# Inferring a conical intersection from vMCG snapshots

## Model and data

We model the butatriene cation by two diabatic electronic states, a tuning mode $q_1$ and a coupling mode $q_2$. Every result below belongs to this model, not to the molecule. The coordinates are dimensionless, with $[q_\alpha,p_\beta]=i\delta_{\alpha\beta}$ and $a_\alpha=(q_\alpha+ip_\alpha)/\sqrt2$. We set $\hbar=1$, so rates are energies. With Pauli matrices acting on the electronic states,

$$\hat H=\sum_{\alpha=1}^{2}\left(\omega_\alpha a_\alpha^\dagger a_\alpha+W_\alpha q_\alpha\right)+\Delta\sigma_z,\qquad W_1=\kappa\sigma_z,\quad W_2=\lambda\sigma_x. \tag{1}$$

Apart from the zero-point constant, this is a kinetic energy with masses $m_\alpha=1/\omega_\alpha$ plus a potential matrix $V$ with eigenvalues

$$V_\pm=\tfrac12\left(\omega_1q_1^2+\omega_2q_2^2\right)\pm\sqrt{(\Delta+\kappa q_1)^2+\lambda^2q_2^2}.$$

The surfaces meet at $q_2=0$, $q_1=q_\times=-\Delta/\kappa$, at the energy $E_\times=\omega_1\Delta^2/(2\kappa^2)$.

The table gives one snapshot from each of two variational multiconfigurational Gaussian (vMCG) runs with the same Hamiltonian and different initial packets. The readings are made for this exercise. Moments are rounded to steps of 0.01 and rates to steps of 1 meV.

| Reading | Run I, 16 Gaussians | Run II, 32 Gaussians |
|---|---|---|
| $\langle q_1\rangle$ | −0.52 | 0.93 |
| $\langle q_2\rangle$ | 0.81 | −1.12 |
| $\langle\sigma_z\rangle$ | 0.64 | 0.21 |
| $\langle\sigma_x\rangle$ | 0.35 | 0.56 |
| $\langle q_1\sigma_x\rangle$ | −0.24 | 0.61 |
| $\langle q_2\sigma_z\rangle$ | 0.43 | −0.37 |
| $F_1=d\langle p_1\rangle/dt$ (meV) | −10 | −286 |
| $F_2=d\langle p_2\rangle/dt$ (meV) | −184 | −70 |
| $G=d\langle\sigma_y\rangle/dt$ (meV) | −236 | 724 |

**Problem.** Find $\theta=(\omega_1,\kappa,\omega_2,\lambda,\Delta)$, $q_\times$ and $E_\times$ with their uncertainties, without assuming that either basis is converged.

## The vMCG equations

Both electronic states share one set of frozen, unnormalised Gaussians:

$$\Psi=\sum_{j=1}^{N}A_jg_j,\qquad g_j=\exp\Big(\sum_\alpha z_{j\alpha}a_\alpha^\dagger\Big)|0\rangle,\qquad z_{j\alpha}=\frac{Q_{j\alpha}+iP_{j\alpha}}{\sqrt2}.$$

Here $|0\rangle$ is the oscillator ground state, $A_j$ is a two-component electronic column, and $(Q_j,P_j)$ is the phase-space centre of $g_j$. The vector $\Lambda$ collects the $z_{j\alpha}$. The derivative functions are $g_{j\alpha}=\partial g_j/\partial z_{j\alpha}=a_\alpha^\dagger g_j$.

Define $S_{jl}=\langle g_j|g_l\rangle$, $\tau_{jl}=\langle g_j|\dot g_l\rangle$, $\rho_{jl}=A_j^\dagger A_l$ and the $2\times2$ blocks $H_{jl}=\langle g_j|\hat H|g_l\rangle$. A superscript $(\alpha0)$ replaces the bra by $g_{j\alpha}$, $(0\beta)$ replaces the ket by $g_{l\beta}$, and $(\alpha\beta)$ does both.

The Dirac–Frenkel principle makes the residual $R=i\dot\Psi-\hat H\Psi$ orthogonal to every variation of $\Psi$. Varying the $A_j$ gives $iS\dot A+i\tau A-HA=0$, so for invertible $S$

$$i\dot A=S^{-1}(H-i\tau)A. \tag{2}$$

With the projector $\Pi=\sum_{jl}|g_j\rangle(S^{-1})_{jl}\langle g_l|$, this says $\Pi R=0$. Applying $1-\Pi$ to $R$ removes the terms in $\dot A$:

$$R=(1-\Pi)\Big(i\sum_{l\beta}\dot z_{l\beta}A_lg_{l\beta}-\hat H\Psi\Big).$$

Varying $z_{j\alpha}$ requires $R$ to be orthogonal to $A_jg_{j\alpha}$. This gives $iC\dot\Lambda=Y$, or for invertible $C$

$$i\dot\Lambda=C^{-1}Y, \tag{3}$$

$$C_{j\alpha,l\beta}=\rho_{jl}D_{j\alpha,l\beta},\qquad D_{j\alpha,l\beta}=\left[S^{(\alpha\beta)}-S^{(\alpha0)}S^{-1}S^{(0\beta)}\right]_{jl},$$

$$Y_{j\alpha}=\sum_lA_j^\dagger\left[H^{(\alpha0)}-S^{(\alpha0)}S^{-1}H\right]_{jl}A_l.$$

### Classical and coupling terms

Since $a_\beta g_l=z_{l\beta}g_l$, the Hamiltonian (1) gives

$$(1-\Pi)\hat HA_lg_l=(1-\Pi)\sum_\beta\left(\omega_\beta z_{l\beta}+\frac{W_\beta}{\sqrt2}\right)A_lg_{l\beta}.$$

Add and subtract the electronic average $\bar W_{l\beta}=A_l^\dagger W_\beta A_l/\rho_{ll}$, and use $D_{j\alpha,l\beta}=\langle g_{j\alpha}|1-\Pi|g_{l\beta}\rangle$. Then $Y=CX+Y^R$, and

$$i\dot\Lambda=X+C^{-1}Y^R,\qquad X_{l\beta}=\omega_\beta z_{l\beta}+\frac{\bar W_{l\beta}}{\sqrt2},$$

$$Y^R_{j\alpha}=\frac1{\sqrt2}\sum_{l\beta}D_{j\alpha,l\beta}\,A_j^\dagger\left(W_\beta-\bar W_{l\beta}\right)A_l.$$

The terms with $l=j$ vanish, so $Y^R$ couples different Gaussians. For a single Gaussian $Y^R=0$, and the imaginary and real parts of $i\dot\Lambda=X$ are the classical equations

$$\dot Q_\alpha=\frac{P_\alpha}{m_\alpha},\qquad \dot P_\alpha=-\omega_\alpha Q_\alpha-\bar W_\alpha=-\left\langle\frac{\partial V}{\partial q_\alpha}\right\rangle.$$

For a complete basis $\Pi=1$, so $D$, $Y^R$ and $C$ all vanish. Equation (2) then gives $R=0$ for any motion of the centres, including the classical one.

## Balances that hold for any basis size

For a time-independent Hermitian operator $O$, inserting $\dot\Psi=-i(\hat H\Psi+R)$ gives

$$\frac{d\langle O\rangle}{dt}=\langle i[\hat H,O]\rangle+2\,\mathrm{Im}\langle O\Psi|R\rangle. \tag{4}$$

The vectors $a_\alpha\Psi=\sum_jz_{j\alpha}A_jg_j$, $a_\alpha^\dagger\Psi=\sum_jA_jg_{j\alpha}$ and $\sigma_y\Psi$ are allowed variations, as is $\Psi$ itself. The last term of (4) therefore vanishes for $O=1$, $p_\alpha$ and $\sigma_y$. The norm is conserved, and we set it to 1. The remaining commutators give, for any $N$,

$$\begin{aligned}-F_1&=\omega_1\langle q_1\rangle+\kappa\langle\sigma_z\rangle,\\ -F_2&=\omega_2\langle q_2\rangle+\lambda\langle\sigma_x\rangle,\\ G/2&=\kappa\langle q_1\sigma_x\rangle-\lambda\langle q_2\sigma_z\rangle+\Delta\langle\sigma_x\rangle.\end{aligned} \tag{5}$$

Runs of different basis size can thus be combined, provided they obey both (2) and (3). A run that kept (2) but used $i\dot\Lambda=X$ would have $\langle a_\alpha^\dagger\Psi|R\rangle=-\sum_jY^R_{j\alpha}$. By (4), its $F_\alpha$ would carry the systematic error $\sqrt2\,\mathrm{Re}\sum_jY^R_{j\alpha}$.

## Inversion

The first line of (5), written for both runs, has the solution

$$\omega_1=\frac{F_1^{\rm II}\langle\sigma_z\rangle_{\rm I}-F_1^{\rm I}\langle\sigma_z\rangle_{\rm II}}{d_1},\qquad \kappa=\frac{F_1^{\rm I}\langle q_1\rangle_{\rm II}-F_1^{\rm II}\langle q_1\rangle_{\rm I}}{d_1},$$

where $d_1=\langle q_1\rangle_{\rm I}\langle\sigma_z\rangle_{\rm II}-\langle q_1\rangle_{\rm II}\langle\sigma_z\rangle_{\rm I}$ equals −0.704. Replacing $F_1,q_1,\sigma_z$ by $F_2,q_2,\sigma_x$ gives $\omega_2$ and $\lambda$, with the determinant $d_2$ = 0.846. The third line for run II then gives

$$\Delta=\frac{G^{\rm II}/2-\kappa\langle q_1\sigma_x\rangle_{\rm II}+\lambda\langle q_2\sigma_z\rangle_{\rm II}}{\langle\sigma_x\rangle_{\rm II}}.$$

We keep $G^{\rm I}$ aside as a check.

## How the errors carry through

Write the five equations used as $M\theta=b$, with $b=(-F_1^{\rm I},-F_1^{\rm II},-F_2^{\rm I},-F_2^{\rm II},G^{\rm II}/2)^T$ and the moments of (5) as the entries of $M$. Both $M$ and $b$ contain data, so to first order

$$\delta\theta=M^{-1}e,\qquad e=\delta b-\delta M\,\theta.$$

We take the rounding errors to be independent and uniform over one step $h$, with variance $h^2/12$. The standard uncertainty is then $u_m$ = 0.0029 for a moment and $u_f$ = 0.29 meV for a rate.

The first component of $e$ is $-\delta F_1-\omega_1\delta\langle q_1\rangle-\kappa\,\delta\langle\sigma_z\rangle$ for run I, and the others follow from (5) in the same way. The covariance matrix $\Gamma$ of $e$ has the diagonal $(s_1^2,s_1^2,s_2^2,s_2^2,s_3^2)$, where

$$s_1^2=u_f^2+(\omega_1^2+\kappa^2)u_m^2,\qquad s_2^2=u_f^2+(\omega_2^2+\lambda^2)u_m^2,$$

$$s_3^2=\tfrac14u_f^2+(\kappa^2+\lambda^2+\Delta^2)u_m^2.$$

The reading $\langle\sigma_x\rangle_{\rm II}$ enters the fourth and fifth equations, which adds $\Gamma_{45}=\Gamma_{54}=\lambda\Delta u_m^2$. No other reading is shared. The parameters have the covariance

$$K=M^{-1}\Gamma\,(M^{-1})^T,$$

and the square roots of its diagonal are their standard uncertainties.

| Parameter | Value (meV) | Uncertainty (meV) |
|---|---|---|
| $\omega_1$ | 256.9 | 1.0 |
| $\kappa$ | 224.3 | 1.6 |
| $\omega_2$ | 92.9 | 0.8 |
| $\lambda$ | 310.8 | 1.6 |
| $\Delta$ | 196.7 | 2.8 |

In particular,

$$u(\kappa)=\frac{s_1}{|d_1|}\sqrt{\langle q_1\rangle_{\rm I}^2+\langle q_1\rangle_{\rm II}^2}.$$

For two snapshots with proportional pairs $(\langle q_1\rangle,\langle\sigma_z\rangle)$, $d_1=0$ and the first line of (5) alone cannot separate $\kappa$ from $\omega_1$.

For the unused reading, (5) predicts $G^{\rm I}$ = -237.2 meV, against the tabulated −236 meV. The difference is smaller than $2s_3$ = 2.5 meV, the standard uncertainty that the four readings in that equation contribute by themselves.

## Locating the intersection

Differentiating $q_\times$ and $E_\times$ gives

$$\frac{\delta q_\times}{q_\times}=\frac{\delta\Delta}{\Delta}-\frac{\delta\kappa}{\kappa},\qquad \frac{\delta E_\times}{E_\times}=\frac{\delta\omega_1}{\omega_1}-2\frac{\delta\kappa}{\kappa}+2\frac{\delta\Delta}{\Delta}.$$

Each relative error has the form $\gamma^T\delta\theta$ and hence the variance $\gamma^TK\gamma$. The intersection lies at

$q_\times$ = -0.877 ± 0.017, $E_\times$ = 98.8 ± 3.8 meV.

Because $\Delta$ is obtained by subtracting a term in $\kappa$, their errors are anticorrelated, with correlation coefficient −0.60. They enter $E_\times$ with opposite signs and so reinforce each other: keeping just the diagonal of $K$ would understate its uncertainty as 3.1 meV.

These values rest on the Hamiltonian (1), on frozen Gaussians shared by both states with invertible $S$ and $C$, and on first-order propagation of independent rounding errors.

What do the surfaces inferred from the two snapshots look like near their intersection? The figure shows $V_\pm$ along $q_1$ for the central values of $\theta$, with $q_2$ held at $0$ and at $1/2$. At $q_2=0$ the surfaces meet at $q_\times$ = -0.877 and $E_\times$ = 98.8 meV, while at $q_2=1/2$ the coupling separates them by a gap whose smallest value, again at $q_\times$, is $2\lambda|q_2|$ = 310.8 meV.

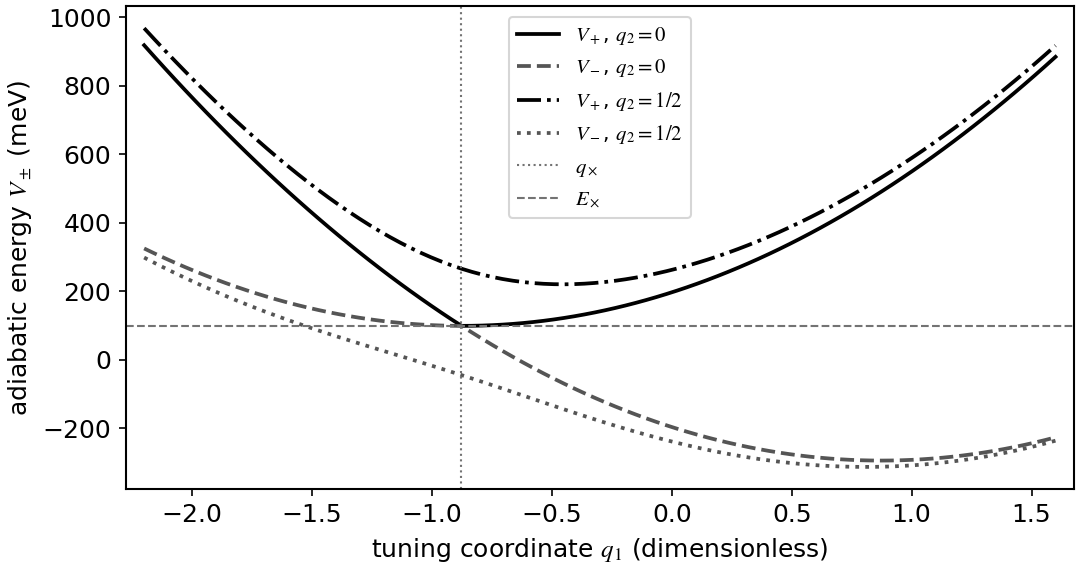

